A common way to look for cascade clusters in simulated ion-implanted AlN is to link every pair of aluminium vacancies closer than a distance $r$ and call each connected group a cluster. Closed triangles of links then look like compact damage. How much of this closure would appear if the vacancies had no spatial correlation at all? The answer can be bounded from two heights in panel (a), which is calculated for independent, uniformly random positions at an illustrative density of 0.20 nm⁻³.

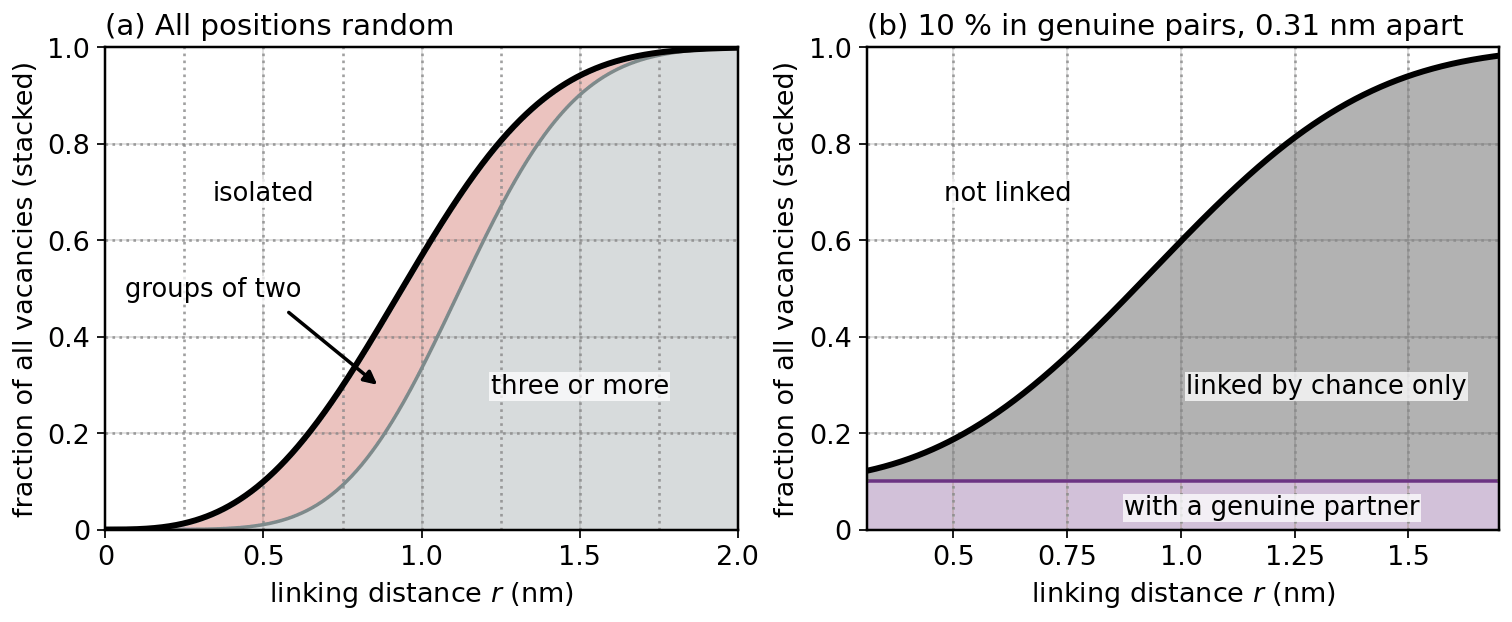

The quantity to estimate is $k$, the mean number of direct links per vacancy within groups of three or more. Work on the vertical gridline at $r = 1.25$ nm.

**First reading: all links.** The black curve gives the fraction $P$ of vacancies with at least one neighbour. It passes just above the 0.8 gridline, at $P = 0.805 \pm 0.01$. The white gap above it is the isolated fraction. For random positions, the number of neighbours follows a Poisson distribution, so this gap equals $e^{-m}$, where $m$ is the mean number of links per vacancy:

$$m = -\ln(1-P) = -\ln(0.195) = 1.635.$$

The height of a curve that only separates "none" from "some" has thus supplied the mean number of links.

**Second reading: where the links sit.** Let $F$ be the height of the grey curve on the same gridline, the fraction of vacancies in groups of three or more. Read it to about 0.01. The red band has thickness $P-F$, and each vacancy in it has exactly one link. Isolated vacancies have none. Everything else belongs to the larger groups:

$$m = (P-F) + Fk \quad\Rightarrow\quad k = 1 + \frac{m-P}{F} = 1 + \frac{0.830}{F}.$$

Your value of $F$ should bring $k$ close to 2.24. Moving the two readings by 0.01 in opposite directions gives the outer limits, 2.16 and 2.32, so

$$k = 2.24 \pm 0.08.$$

Most of this uncertainty comes from the black curve. The logarithm multiplies a small error in $P$ by $1/(1-P)$, here about five. Farther right, where the white gap nearly closes, the same reading error would do much more damage.

**What the number decides.** A connected group of $s$ vacancies without any closed loop has $s-1$ links. Each link has two ends, so the mean number per vacancy is $2(s-1)/s$, which is below 2 for every finite group. The estimate lies above 2 by more than its reading error. Closed loops must therefore be present, although no positions or links are drawn.

Their minimum share follows too. Loop-free groups could supply fewer than 2 of the $k$ link ends per vacancy, so the fraction of links that could be removed without breaking up any group is greater than

$$1-\frac{2}{k} = 1-\frac{2}{2.24} \approx 0.11,$$

with reading limits of 0.07 and 0.14 on this lower bound.

Geometry explains why closure comes so easily. Two neighbours of the same vacancy are both confined to a sphere of radius $r$ around it. For two random points in such a sphere, the probability of lying within $r$ of each other is $15/32$, or 47 %. Nearly half of all pairs of neighbours therefore complete a triangle by chance.

**Try the next line to the left.** The same two readings at $r = 1.0$ nm give $k \approx 1.8$. This value no longer proves that loops exist, but it doesn't exclude them: a mixture of triangles and open chains can also average less than 2. The $15/32$ probability is independent of $r$, so chance triangles occur there as well.

Real vacancies occupy lattice sites, which changes the exact counts. A test for cascade damage should therefore compare the number of triangles with that from random placement on the same Al sites, at the same density, depth profile and linking distance. Only an excess over that reference would point to correlation.